# Normal emission and the steady field angle of surface flashover

**The statement under comment.** Electrons hop along an insulating surface in vacuum. Each one leaves along the surface normal with kinetic energy $A_0$ and comes back with the energy $A_1$, at which one arriving electron releases one new electron on average. The hopping is then steady at

$$\frac{E_n}{E_t}=r_0\equiv 2\sqrt{\frac{A_0}{A_1-A_0}} .$$

Here $E_n$ pulls the electrons back and $E_t$ accelerates them along the surface. The comments below drop the words "along the surface normal" and replace the single return energy $A_1$ by the condition that the mean yield is 1. For a narrow spread of directions and a linear or concave yield curve, the ratio falls, to first order, by a fraction proportional to the mean square sine of the emission angle. For cosine-law emission in the model diode treated below, it falls from 0.667 to 0.442.

**Conventions and premises.** The $z$ axis points out of the solid, and the $x$ axis points along the tangential force. With $e>0$, $E_n>0$ and $E_t>0$, the force on an electron is $(eE_t,\,0,\,-eE_n)$. Since the electron's charge is $-e$, the field itself points out of the surface and towards $-x$. Its angle $\psi$ to the surface obeys $\tan\psi=E_n/E_t$. The abbreviations are

$$r=\frac{E_n}{E_t},\qquad q=\frac1r=\frac{E_t}{E_n}.$$

The premises kept throughout are these:

- The field is uniform over a hop, and the motion is nonrelativistic and free of collisions.
- All electrons start with the same energy $A_0$.
- The yield $\delta$, the mean number of electrons released per arriving electron, depends on the impact energy alone. It rises with energy over the range reached and passes through 1 at $A_1>A_0$.
- The emission direction is independent of the impact that caused the emission, and all azimuths are equally likely.

## Comment 1, at "leaves along the normal"

The assumption enters the derivation twice. Let the electron, of mass $m$, start with speed $v_0$ at an angle $\theta$ to the normal and an azimuth $\varphi$ measured from the $x$ axis. Its normal velocity is $v_0\cos\theta$, so the time of flight is

$$t_f=\frac{2mv_0\cos\theta}{eE_n}.$$

This is the first place: a tilt shortens the flight and with it the time during which $E_t$ acts. The second place is the tangential velocity at the start, which normal emission sets to zero. At impact the velocity components are

$$v_x=v_0(\sin\theta\cos\varphi+2q\cos\theta),\qquad v_y=v_0\sin\theta\sin\varphi,\qquad v_z=-v_0\cos\theta .$$

The sum of their squares gives the impact energy

$$A=A_0\left[1+4q\sin\theta\cos\theta\cos\varphi+4q^2\cos^2\theta\right].$$

For $\theta=0$ this is $A=A_0(1+4q^2)$. Setting $A=A_1$ gives $q_0^2=(A_1-A_0)/(4A_0)$, and $r_0=1/q_0$ is the statement under comment.

The two tilt effects differ in order. The term with $\cos\varphi$ is linear in a small $\theta$: an electron thrown forward arrives with more energy, and one thrown backward with less. The shorter flight changes $\cos^2\theta$, an effect quadratic in $\theta$.

## Comment 2, at "comes back with the energy $A_1$"

With a spread of directions there is a spread of impact energies, so one return energy no longer describes the chain. The condition that replaces it follows from counting electrons. The number in the chain stays constant on average if each arriving electron is replaced by one electron on average:

$$\langle\delta(A)\rangle=1 .$$

The brackets denote the mean over emission directions. This condition is different from $\langle A\rangle=A_1$. The two agree if $\delta$ is linear over the energies reached, because then $\langle\delta(A)\rangle=\delta(\langle A\rangle)$.

The mean energy itself is simple. The term with $\cos\varphi$ averages to zero, and with

$$s=\langle\sin^2\theta\rangle$$

the remaining terms give

$$\langle A\rangle=A_0\left[1+4q^2(1-s)\right].$$

A linear yield therefore leads to $r=r_0\sqrt{1-s}$.

If $\delta$ is concave, Jensen's inequality gives $1=\langle\delta(A)\rangle\le\delta(\langle A\rangle)$. As $\delta$ rises with energy, $\langle A\rangle\ge A_1$ follows. The steady state then needs a larger $q$ than the linear yield does, so that

$$r\le r_0\sqrt{1-s}.$$

Thus a concave yield curve adds to the reduction that the shorter flights cause.

## Comment 3, the first correction

Take a narrow distribution of directions, with $s\ll1$ and $\langle\sin^4\theta\rangle$ of order $s^2$. Let $\delta$ have bounded derivatives through fourth order over the energies reached. Write the unknown steady ratio as

$$q^2=q_0^2(1+\eta s),$$

with a number $\eta$ to be found. The deviation of the impact energy from $A_1$ is

$$A-A_1=4A_0\left(q^2\cos^2\theta-q_0^2\right)+4A_0\,q\sin\theta\cos\theta\cos\varphi .$$

Its mean, to first order in $s$, comes from the first term:

$$\langle A-A_1\rangle=4A_0q_0^2(\eta-1)s .$$

Its mean square, to the same order, comes from the second term, with $\langle\cos^2\varphi\rangle=\tfrac12$:

$$\langle(A-A_1)^2\rangle=8A_0^2q_0^2\,s .$$

So the square of the linear effect is as large in order as the mean of the quadratic one, and both must be kept. The cube of the linear effect vanishes in the azimuthal mean, and the remaining third-order and fourth-order contributions are of order $s^2$.

Expanding the yield about $A_1$, with derivatives $\delta'$ and $\delta''$ taken there and $\delta'>0$, gives

$$\langle\delta\rangle-1=4A_0q_0^2\,s\left[(\eta-1)\delta'+A_0\delta''\right].$$

The steady condition makes the bracket vanish, hence

$$\eta=1-\frac{A_0\delta''}{\delta'} .$$

Since $r=r_0(1+\eta s)^{-1/2}$, the first correction is

$$\boxed{\;\frac{E_n}{E_t}=2\sqrt{\frac{A_0}{A_1-A_0}}\left[1-\frac{s}{2}\left(1-\frac{A_0\,\delta''(A_1)}{\delta'(A_1)}\right)\right]+O(s^2)\;}$$

The 1 in the round bracket stems from the shorter flight. The term with $\delta''$ stems from the difference between forward and backward emission. For $\delta''<0$ the two have the same sign and lower the steady ratio.

## Comment 4, at a broad distribution of directions

Let emission follow the cosine law, in which the probability per solid angle is $\cos\theta/\pi$ over the outer hemisphere. Then

$$s=\int_0^{\pi/2}2\cos\theta\,\sin^3\theta\,d\theta=\frac12 ,$$

which is not small, so the steady condition is better solved without the expansion. A change of angle makes this possible. With $\Theta=2\theta$ the probability becomes

$$\frac{\cos\theta\sin\theta\,d\theta\,d\varphi}{\pi}=\frac{\sin\Theta\,d\Theta\,d\varphi}{4\pi},$$

with $\Theta$ running from 0 to $\pi$. The angles $(\Theta,\varphi)$ therefore mark a point spread uniformly over a whole sphere. In these angles the impact energy reads

$$\frac{A}{A_0}=1+2q^2+2q\left(\sin\Theta\cos\varphi+q\cos\Theta\right)=1+2q^2+2q\sqrt{1+q^2}\;\xi ,$$

where $\xi$ is the projection of the point's unit vector on the fixed unit vector $(1,0,q)/\sqrt{1+q^2}$. By Archimedes' theorem on spherical zones, $\xi$ is uniform between $-1$ and $1$. The impact energy is thus uniformly distributed between the limits

$$A_\pm=A_0\left(\sqrt{1+q^2}\pm q\right)^2 .$$

A mean over two angles has become a mean over one energy, for any yield curve.

Now assume the yield law $\delta(A)=\sqrt{A/A_1}$ over this whole interval. It is concave, and at $A_1$ it has $\delta''/\delta'=-1/(2A_1)$. The integral over the uniform distribution gives

$$\langle\delta\rangle=\sqrt{\frac{A_0}{A_1}}\;\frac{1+\tfrac43q^2}{\sqrt{1+q^2}} .$$

The derivative of the last fraction with respect to $q$ is $q(5+4q^2)/[3(1+q^2)^{3/2}]$, which is positive. The fraction rises from 1 without bound, so for $A_1>A_0$ there is one steady ratio. Squaring $\langle\delta\rangle=1$ gives a quadratic equation for $q^2$. With $Y=A_1/A_0$ its positive root is

$$q^2=\frac{9Y-24+3\sqrt{Y(9Y+16)}}{32} .$$

## Comment 5, at the unknown energies

The relative size of the correction depends weakly on $A_0$ and $A_1$. Insert $Y=(1+\tfrac43q^2)^2/(1+q^2)$ into $r_0^2=4/(Y-1)$ and divide $r^2=1/q^2$ by the result:

$$\left(\frac{r}{r_0}\right)^2=\frac{Y-1}{4q^2}=\frac{15+16q^2}{36(1+q^2)} .$$

This expression rises with $q$ from $15/36$ to $16/36$. For every $A_1>A_0$ the ratio therefore obeys

$$\frac{\sqrt{15}}{6}<\frac{r}{r_0}<\frac23 .$$

Under the cosine law and the square-root yield, normal emission thus overstates the steady ratio. The reduction that removes the error lies between one third and 35.5 % of $r_0$.

The upper limit has a direct reading. For $A_1\gg A_0$ the impact speed tends to $2qv_0\cos\theta$, and the square-root yield is proportional to the impact speed. The mean of $\cos\theta$ under the cosine law is $2/3$, so $q$ must be $3/2$ times its value for normal emission.

## Comment 6, the size on a nitride-covered diode

Consider a model of a silicon high-voltage diode in vacuum whose edge is covered with silicon nitride. A reverse voltage of 3 kV lies across a surface path of 0.3 mm. The tangential field is taken as uniform, which gives $E_t$ = 100 kV/cm. The emission energy $A_0$ = 5 eV and the unity-yield energy $A_1$ = 50 eV are assumed, as are the cosine law and the square-root yield. The results belong to this model.

For this yield law the first correction has $\eta=1+A_0/(2A_1)$ = 1.05. With $s=\tfrac12$ it lowers the ratio by 26.2 %. The full steady condition lowers it by 33.7 %. 

| Treatment | $E_n/E_t$ | $\psi$ in degrees | $E_n$ in kV/cm |
|---|---|---|---|
| normal emission | 0.667 | 33.7 | 66.7 |
| first correction, $s=\tfrac12$ | 0.492 | 26.2 | 49.2 |
| cosine law, mean energy equal to $A_1$ | 0.471 | 25.2 | 47.1 |
| cosine law, mean yield equal to 1 | 0.442 | 23.9 | 44.2 |

The third row is $r_0/\sqrt2$ and lies above the fourth, as the inequality for concave yields demands.

In the steady state of the fourth row the impact energies run from 0.223 eV to 112 eV. Their mean is 56.1 eV, which exceeds $A_1$. The energy gained in a hop equals $eE_t$ times its displacement along $x$, so the mean advance per hop is

$$\frac{\langle A\rangle-A_0}{eE_t}=\frac{2A_0q^2}{eE_t},$$

or 5.11 µm. The highest hop belongs to normal emission and reaches $A_0/(eE_n)$ = 1.13 µm. The mean advance is shorter than one fiftieth of the surface path, so a chain that advances at this mean rate needs more than fifty hops to cross the path.

## Comment 7, at "steady"

Suppose the diode's surface is prepared with the ratio $r_0$ of normal emission while the electrons leave by the cosine law. Inserting $q=1/r_0$ into the mean yield gives $\langle\delta\rangle$ = 0.702. Each arriving electron then releases fewer than one electron on average, and the chain shrinks.

The missing electrons stay on the nitride and make its charge more negative. With $E_t$ held by the applied voltage, this lowers the outward field $E_n$ and raises $q$. Because $\langle\delta\rangle$ rises with $q$, the yield moves back towards 1. If $E_n$ is too small, the signs reverse: more electrons leave than arrive, the surface charge becomes more positive, and $E_n$ grows. The charging thus drives the ratio towards the corrected value 0.442.

This drive towards the steady ratio can be read from the mean yield as a function of $E_n/E_t$, plotted for the square-root yield with $A_0$ = 5 eV and $A_1$ = 50 eV. The cosine-law curve lies below the one for normal emission and so crosses $\langle\delta\rangle=1$ at a smaller ratio, 0.442 instead of 0.667. To the left of its crossing the yield exceeds 1 and the charging raises $E_n$; to the right the yield is below 1 and the charging lowers $E_n$.

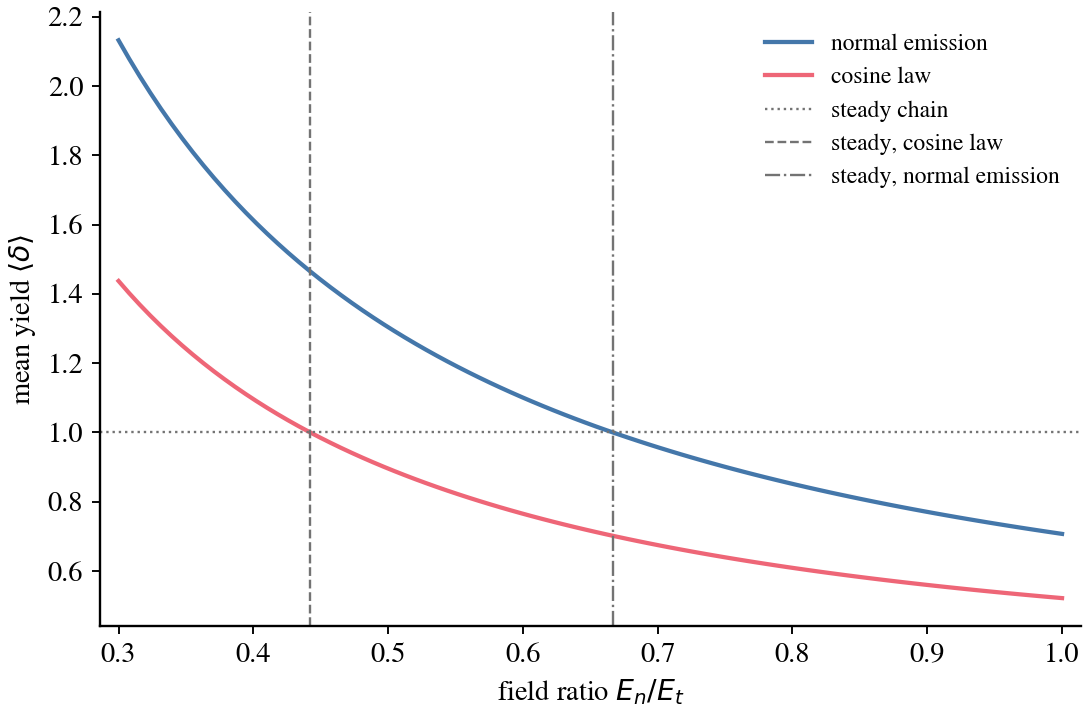

The same shift can be stated as a surface charge. Hold the electric displacement just below the nitride surface fixed. Gauss's law across the surface then relates a change of the outward vacuum field to a change of the surface charge density $\sigma$:

$$\Delta\sigma=\varepsilon_0\,\Delta E_n .$$

Between the first and last rows of the table, $\Delta E_n$ is negative. The steady surface carries less positive charge than normal emission predicts, by 1.24 × 10¹⁰ elementary charges per cm². 